# Doping dependence of the graphene G mode

## Statement

Let $\omega_0$ be the frequency of the zone-centre in-plane optical mode (G mode) of undoped graphene. Let $\mu$ be the chemical potential measured from the Dirac point, $\varepsilon_0=\hbar\omega_0/2$ half the phonon energy, and $f(x)=1/(e^{x/k_BT}+1)$. Define

$$F_\mu(\varepsilon)=f(-\varepsilon-\mu)-f(\varepsilon-\mu),\qquad G(\varepsilon)=F_0(\varepsilon)-F_\mu(\varepsilon),\qquad a=\frac{\hbar A\langle D^2\rangle}{\pi M\omega_0(\hbar v)^2}.$$

Here $A$ is the cell area, $M$ the atomic mass, $v$ the Dirac velocity and $\langle D^2\rangle$ the mean squared coupling defined in premise 3. Under the premises below, the following three results hold.

**(i) Shift at $T>0$**, relative to the undoped sheet at the same temperature:

$$\hbar\,\delta\omega=a\left\{2k_BT\ln\cosh\frac{\mu}{2k_BT}-\varepsilon_0\int_0^\infty\big[G(\varepsilon_0\tanh y)-G(\varepsilon_0\coth y)\big]dy\right\}.$$

**(ii) Shift at $T=0$**, where $\mu=E_F$ and $|E_F|\neq\hbar\omega_0/2$:

$$\hbar\,\delta\omega=a\left[|E_F|+\frac{\hbar\omega_0}{4}\ln\left|\frac{|E_F|-\hbar\omega_0/2}{|E_F|+\hbar\omega_0/2}\right|\right].$$

**(iii) Full width at half maximum**, as an energy, from decay into electron–hole pairs:

$$\gamma=\frac{\pi a\hbar\omega_0}{2}\left[f\!\left(-\tfrac{\hbar\omega_0}{2}-\mu\right)-f\!\left(\tfrac{\hbar\omega_0}{2}-\mu\right)\right].$$

## Premises and conventions

1. **Mode.** The wavevector is zero. The two atoms of each cell move by $\mathbf u_A=-\mathbf u_B=Q\,\hat{\mathbf e}/\sqrt2$, with $\hat{\mathbf e}$ an in-plane unit vector. For $N$ cells the kinetic energy is then $\tfrac12NM\dot Q^2$.
2. **Electrons.** They are independent and free of scattering. In each of two valleys and for each of two spins, a suitable basis gives $H_{\mathbf k}=\hbar v\,\boldsymbol\sigma\cdot\mathbf k$, with energies $\pm\varepsilon$ and $\varepsilon=\hbar vk$. The cone extends to a cutoff $\Lambda$, which is sent to infinity in the shift.
3. **Coupling.** The displacement adds $QW$ to $H_{\mathbf k}$, with $W=D_0\,\boldsymbol\sigma\cdot\hat{\mathbf n}$ and $\hat{\mathbf n}$ an in-plane unit vector. The mean squared coupling is $\langle D^2\rangle=\tfrac14\mathrm{Tr}\,W^2=D_0^2/2$.
4. **Lattice.** The lattice constant is held fixed. All restoring forces other than the response of the cone electrons to $QW$ are independent of doping. They define a bare frequency $\omega_b$.
5. **Order.** Frequency changes are kept to first order in $\langle D^2\rangle$.

## Proof

### Step 1: equation of motion

The force on $Q$ from the electrons is $-\sum\mathrm{Tr}(W\rho)$, summed over wavevector, spin and valley. Hence the mean displacement obeys

$$NM(\ddot Q+\omega_b^2Q)=-\sum\mathrm{Tr}(W\rho).$$

The equilibrium density matrix gives no force, because the diagonal elements of $W$ vary as the cosine of the angle between $\mathbf k$ and $\hat{\mathbf n}$ and average to zero.

For $Q\propto e^{-i\omega t}$, write the induced sum as $\chi_\mu(\omega)Q$. The oscillation condition becomes

$$\omega^2=\omega_b^2+\frac{\chi_\mu(\omega)}{NM}.$$

Define the undoped frequency by $\omega_0^2=\omega_b^2+\mathrm{Re}\,\chi_0(\omega_0)/(NM)$ and subtract. To first order in $\langle D^2\rangle$, the left side $\omega^2-\omega_0^2$ is $2\omega_0(\omega-\omega_0)$, and $\chi_\mu$ may be evaluated at $\omega_0$. Therefore

$$\omega-\omega_0=\frac{\chi_\mu(\omega_0)-\mathrm{Re}\,\chi_0(\omega_0)}{2NM\omega_0}.\tag{1}$$

### Step 2: electronic response

Let $s,s'=\pm$ label the two bands at one $\mathbf k$, with energies $\varepsilon_s=s\varepsilon$ and occupations $f_s=f(\varepsilon_s-\mu)$. The part of $i\hbar\dot\rho=[H,\rho]$ linear in $Q$ is

$$\hbar\omega\,\rho_{ss'}=(\varepsilon_s-\varepsilon_{s'})\rho_{ss'}+QW_{ss'}(f_{s'}-f_s).$$

Switching the displacement on slowly from the distant past replaces $\hbar\omega$ by $\hbar\omega+i0^+$. The source vanishes for $s=s'$, so intraband terms drop out at zero wavevector. The two interband terms give

$$\frac{\mathrm{Tr}(W\rho)}{Q}=|W_{+-}|^2(f_--f_+)\left[\frac1{\hbar\omega-2\varepsilon+i0^+}-\frac1{\hbar\omega+2\varepsilon+i0^+}\right].\tag{2}$$

### Step 3: angular average

Let $\theta$ and $\varphi$ be the directions of $\mathbf k$ and $\hat{\mathbf n}$. The eigenvectors are $(1,\pm e^{i\theta})^T/\sqrt2$, and direct multiplication gives

$$|W_{+-}|^2=D_0^2\sin^2(\theta-\varphi).$$

Its average over $\theta$ is $D_0^2/2=\langle D^2\rangle$, whatever the polarisation.

### Step 4: sum over states

Spin and valley contribute a factor 4. The wavevector sum is

$$\sum_{\mathbf k}\to NA\int\frac{k\,dk}{2\pi}=\frac{NA}{2\pi(\hbar v)^2}\int\varepsilon\,d\varepsilon$$

after the angular average. Multiplying $\chi_\mu$ by $\hbar/(2NM\omega_0)$, as (1) requires, produces the prefactor

$$\frac{\hbar}{2M\omega_0}\cdot\frac{4A\langle D^2\rangle}{2\pi(\hbar v)^2}=a.$$

Since $f_--f_+=F_\mu(\varepsilon)$, the result is

$$\Pi_\mu\equiv\frac{\hbar\chi_\mu(\omega_0)}{2NM\omega_0}=a\int_0^\Lambda\varepsilon F_\mu(\varepsilon)\left[\frac1{2\varepsilon_0-2\varepsilon+i0^+}-\frac1{2\varepsilon_0+2\varepsilon}\right]d\varepsilon.\tag{3}$$

### Step 5: real part and the shift at $T=0$

Combining the fractions in (3) gives

$$\mathrm{Re}\,\Pi_\mu=-a\,\mathrm P\!\!\int_0^\Lambda\frac{\varepsilon^2F_\mu(\varepsilon)}{\varepsilon^2-\varepsilon_0^2}\,d\varepsilon,$$

where P denotes the principal value. Subtracting the undoped value, as in (1), gives

$$\hbar\,\delta\omega=a\,\mathrm P\!\!\int_0^\infty\frac{\varepsilon^2G(\varepsilon)}{\varepsilon^2-\varepsilon_0^2}\,d\varepsilon.\tag{4}$$

The limit $\Lambda\to\infty$ exists because $G$ decays exponentially for $T>0$ and vanishes above $|E_F|$ for $T=0$.

At $T=0$, $F_0=1$ for $\varepsilon>0$, while $F_\mu=1$ for $\varepsilon>|E_F|$ and zero below. Hence $G=1$ for $0<\varepsilon<|E_F|$: doping removes these transitions by Pauli blocking. The integrand in (4) has the antiderivative

$$\varepsilon+\frac{\varepsilon_0}{2}\ln\left|\frac{\varepsilon-\varepsilon_0}{\varepsilon+\varepsilon_0}\right|.$$

It vanishes at $\varepsilon=0$. If $|E_F|>\varepsilon_0$, its values at $\varepsilon_0\pm\eta$ have the same logarithmic divergence and cancel as $\eta\to0$. The upper limit therefore gives (ii) on both sides of $\varepsilon_0$.

**Sign of the shift.** Put $x=|E_F|/\varepsilon_0$. The bracket in (ii) divided by $\varepsilon_0$ has slope $x^2/(x^2-1)$. It falls from zero to $-\infty$ on $0<x<1$, then rises from $-\infty$ with slope above 1. It thus crosses zero once for $x>0$, where $x=\operatorname{arcoth}x$, or $x\tanh x=1$. The root is $x=$ 1.200. The mode softens below this doping, apart from the excluded point $x=1$, and stiffens above it.

### Step 6: shift at $T>0$

Write $\varepsilon^2/(\varepsilon^2-\varepsilon_0^2)=1+\varepsilon_0^2/(\varepsilon^2-\varepsilon_0^2)$ in (4).

*First term.* From $f(-x)=1-f(x)$ it follows that $1-F_\mu(\varepsilon)=f(\varepsilon+\mu)+f(\varepsilon-\mu)$. Integration gives

$$\int_0^\infty(1-F_\mu)\,d\varepsilon=k_BT\ln\!\big[(1+e^{\mu/k_BT})(1+e^{-\mu/k_BT})\big]=2k_BT\ln\!\left(2\cosh\frac{\mu}{2k_BT}\right).$$

Subtracting the value at $\mu=0$ yields $\int_0^\infty G\,d\varepsilon=2k_BT\ln\cosh(\mu/2k_BT)$.

*Second term.* Substitute $\varepsilon=\varepsilon_0\tanh y$ below $\varepsilon_0$ and $\varepsilon=\varepsilon_0\coth y$ above it. The measure $d\varepsilon/(\varepsilon^2-\varepsilon_0^2)$, taken along increasing $y$ with positive length elements, becomes $-dy/\varepsilon_0$ and $+dy/\varepsilon_0$ respectively. A symmetric cut around $\varepsilon_0$ gives upper limits in $y$ whose difference tends to zero with the cut. Hence

$$\varepsilon_0^2\,\mathrm P\!\!\int_0^\infty\frac{G\,d\varepsilon}{\varepsilon^2-\varepsilon_0^2}=-\varepsilon_0\int_0^\infty\big[G(\varepsilon_0\tanh y)-G(\varepsilon_0\coth y)\big]dy.$$

The sum of the two terms is (i).

### Step 7: width

In (3), the first fraction has imaginary part $-\pi\,\delta(2\varepsilon_0-2\varepsilon)=-\tfrac{\pi}{2}\delta(\varepsilon-\varepsilon_0)$, where $\delta(\cdot)$ is the Dirac function. The second has no pole in the range of integration. Thus

$$\mathrm{Im}\,\Pi_\mu=-\frac{\pi a\varepsilon_0}{2}F_\mu(\varepsilon_0).$$

By (1), the amplitude decays as $e^{-|\mathrm{Im}\,\Pi_\mu|t/\hbar}$. Its squared Fourier transform is a Lorentzian of full width $2|\mathrm{Im}\,\Pi_\mu|$ in energy. Inserting $\varepsilon_0=\hbar\omega_0/2$ gives (iii). $\blacksquare$

## Illustration: a back-gated sheet at 300 K

Consider a model graphene sheet on a 300 nm SiO₂ gate oxide at $T=$ 300 K, with the gate 40 V above the charge-neutrality voltage. The atomic mass is $M=$ 12.011 amu. The assumed model parameters are:

| Parameter | Assumed value |
|---|---|
| phonon energy $\hbar\omega_0$ | 0.2 eV |
| cell area $A$ | 5.2 Å² |
| Dirac velocity $v$ | 8.3 × 10⁵ m/s |
| mean squared coupling $\langle D^2\rangle$ | 45 eV²/Å² |
| relative permittivity of the oxide $\kappa$ | 3.9 |

**Coupling constant.** The definition of $a$ gives $a=$ 0.00434.

**Chemical potential.** The density of states is $2|E|/[\pi(\hbar v)^2]$. With $\eta=\mu/k_BT$, the electron density minus the hole density is

$$n=\frac2\pi\left(\frac{k_BT}{\hbar v}\right)^2[\mathcal F_1(\eta)-\mathcal F_1(-\eta)],\qquad \mathcal F_1(\eta)=\int_0^\infty\frac{x\,dx}{e^{x-\eta}+1}.$$

Treat the oxide as a parallel-plate capacitor with capacitance per area $C=\kappa\epsilon_0/d$ and constant interface charge, where $\epsilon_0$ is the vacuum permittivity and $d$ the oxide thickness. Let $e$ be the elementary charge. The gate voltage above neutrality supplies the oxide drop and the change of chemical potential:

$$V=\frac{en}{C}+\frac{\mu}{e}.$$

Its solution is $\mu=$ 0.157 eV, with $n=$ 2.86 × 10¹² cm⁻². This chemical potential lies above $\hbar\omega_0/2$.

**Shift.** Formula (i), divided by $hc$ to convert to wavenumbers, gives $\delta\omega/(2\pi c)=$ 2.74 cm⁻¹. The mode is stiffened. Formula (ii) evaluated with $E_F$ equal to the same $\mu$ would give 2.86 cm⁻¹.

Chemical potential $\mu$ is varied in the plot of formula (i) at 300 K, 150 K and 75 K, with $\hbar\omega_0=$ 0.2 eV and $a=$ 0.00434 held fixed. On cooling, a dip deepens and sharpens near $\mu=\hbar\omega_0/2$, where formula (ii) diverges logarithmically at $T=0$. Well above this energy the mode stiffens at all three temperatures.

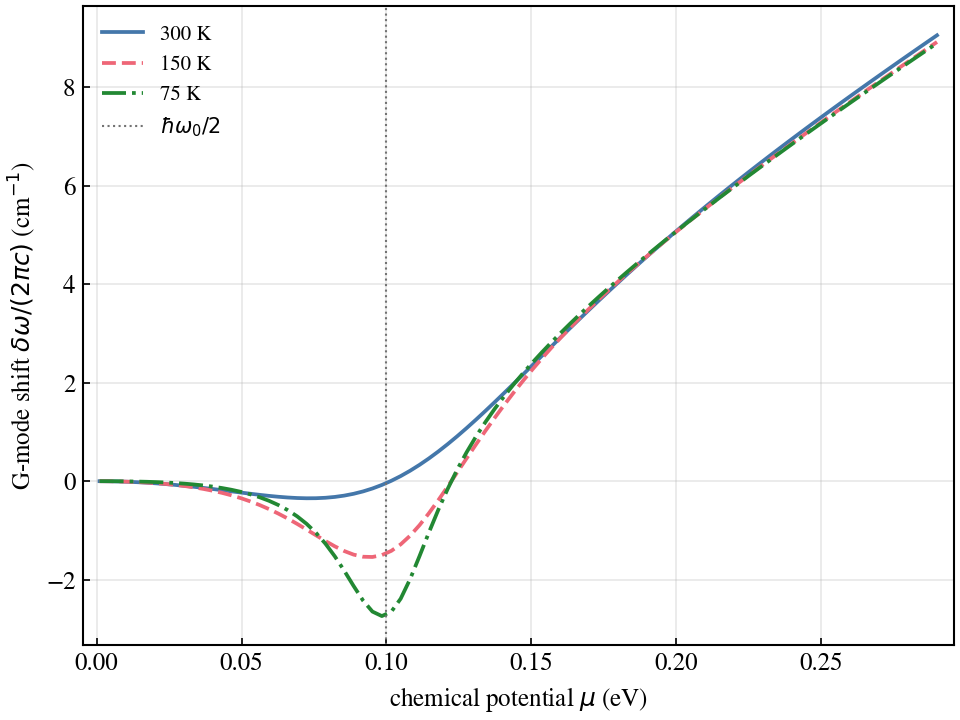

**Width.** Formula (iii) gives 1.09 cm⁻¹ at this gate voltage and 10.6 cm⁻¹ at neutrality, both at 300 K. At neutrality and $T=0$ it gives 11.0 cm⁻¹. Gating therefore reduces the electronic width of this model sheet at 300 K to less than a fifth of its neutral value.